Dear colleague,

The force at which a sharp contact chips a die grows as the 3/2 power of its distance from the edge. Here is a model, with one crack coordinate and one coupling to the edge, that gives this law in closed form for your pick-up collet.

Let a sharp asperity of the collet press with force P on the top face, at a distance d from the side wall. The die is isotropic and linearly elastic, with plane-strain modulus E′, and its bottom and other walls are infinitely far away. Under the contact lies a semicircular crack of radius c, parallel to the wall. I represent it as half of a flat circular crack in an unbounded solid, loaded in pure opening. The contact wedges the faces apart at the centre with a pair of point forces F = ηP, where η is an assumed constant. The force is raised slowly, and the crack advances when its stress intensity factor K reaches an assumed constant toughness Kc.

For the force pair together with a uniform opening stress σ, the classical solution of the circular crack gives

K = F/(πc)^(3/2) + 2σ√(c/π).  (1)

The stress σ separates the faces by w(r) = 8σ√(c² − r²)/(πE′) at radius r, which integrates to a volume 16σc³/(3E′). By Betti's reciprocal theorem the force pair opens a volume Fw(0)/σ. The full circular crack therefore has the volume

V = 8Fc/(πE′) + 16σc³/(3E′).  (2)

The wall enters through a single mode. I take its effect to be a uniform opening stress proportional to V, with a coefficient built from E′ and d. Dimensions then fix the form

σ = (3k/16)E′V/d³,  (3)

where k is an assumed positive number. Equations (1) to (3) define the model.

Put s = k(c/d)³ and keep to 0 < s < 1. Inserting (2) in (3) gives σ = 3Fs/(2πc²) + sσ, so σ = 3Fs/[2πc²(1 − s)]. Equation (1) becomes

K = χP c^(−3/2) f,  with χ = η/π^(3/2) and f = (1 + 2s)/(1 − s).  (4)

Setting K = Kc, and using c^(3/2) = d^(3/2)√(s/k), gives the force that holds the crack in equilibrium:

Pe = [Kc d^(3/2)/(χ√k)] × √s (1 − s)/(1 + 2s).  (5)

Its logarithmic derivative is

∂(ln Pe)/∂s = (1 − 5s − 2s²)/[2s(1 − s)(1 + 2s)].

The denominator is positive and the numerator falls steadily through zero, so Pe has a single maximum, at

s* = (√33 − 5)/4 = 0.186,  where f* = (1 + √33)/4 = 1.69.

The corresponding radius is c* = (s*/k)^(1/3) d, and I take the starting flaw to be smaller than this. Since K/Kc = P/Pe, the crack grows stably below c*, each advance needing more force. Beyond c*, each advance at fixed force raises K further above Kc, and the crack runs. I identify this onset with chipping:

Pchip = B Kc d^(3/2),  B = √(s*/k)/(χf*).  (6)

The distance d does not appear in B.

Now compare the general statement. Let K = χP c^(−3/2) f(u), with u = c/d, constant χ and Kc, and any smooth positive f for which g(u) = u^(3/2)/f(u) rises to a single maximum and then falls. The equilibrium force is Pe = Kc d^(3/2) g(u)/χ. Its maximum lies at the root u* of

u f′(u)/f(u) = 3/2,  (7)

where f′ = df/du. This equation contains no d, so the instability comes at a fixed c/d, and Pchip = B Kc d^(3/2) with B = g(u*)/χ. In the model the left side of (7) is 9s/[(1 + 2s)(1 − s)], which returns the same s* and the same B.

The shape of f sets B and leaves the exponent untouched. For example, dropping the second term of (2) gives f = 1 + 3s. The instability then moves to s = 1/3, and the law holds with B = 1/[2χ√(3k)].

For numbers, I take the compiled elastic constants of silicon (Oses 2018): C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The isotropic Voigt averages are the bulk modulus M = (C11 + 2C12)/3 and the shear modulus μ = (C11 − C12 + 3C44)/5. They give E′ = 4μ(3M + μ)/(3M + 4μ) = 174 GPa. An assumed fracture energy Gc = 4 J/m² gives Kc = √(E′Gc) = 0.834 MPa·√m. I also assume η = 0.15 and k = 1, so the following values are the model's and are not measured properties of silicon.

With χ = 0.0269, equation (6) gives B = 9.50, against 10.7 for f = 1 + 3s. The crack runs at c*/d = 0.571:

d = 5 µm:  c* = 2.85 µm,  Pchip = 0.0886 N
d = 10 µm:  c* = 5.71 µm,  Pchip = 0.251 N
d = 20 µm:  c* = 11.4 µm,  Pchip = 0.709 N
d = 40 µm:  c* = 22.8 µm,  Pchip = 2.00 N

Four times the distance bears eight times the force. If one asperity carries a collet force P = 0.5 N, it must land farther than [P/(BKc)]^(2/3) = 15.9 µm from the edge to avoid chipping.

The crack radius, in units of d, is varied in the plot of the equilibrium force Pe, with d = 10 µm, η = 0.15 and k = 1 held fixed. Without the wall (f = 1) the force rises steadily and the crack is always stable, whereas in the model it peaks at Pchip = 0.251 N, at c*/d = 0.571, and the crack runs from there. With f = 1 + 3s the maximum comes later and lies a little higher.

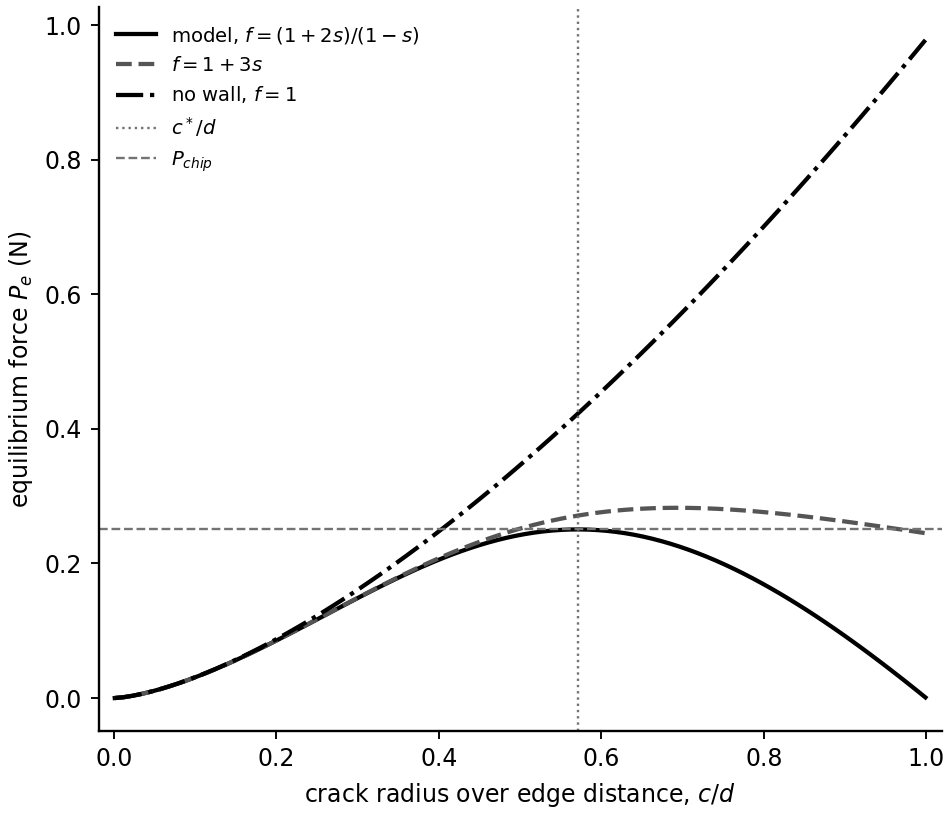

You can test the law without knowing η or Kc. Far from the edge f tends to 1, and a force P large enough to extend the starting flaw makes a crack of radius c₀ = (χP/Kc)^(2/3). By (6), the same asperity at the same force chips the die at the distance d for which

c₀/d = (χB)^(2/3) = [s*/(k f*²)]^(1/3).

The general statement requires this ratio to be the same at every such force. The model gives 0.403 for the assumed k, and your measured ratio would fix k.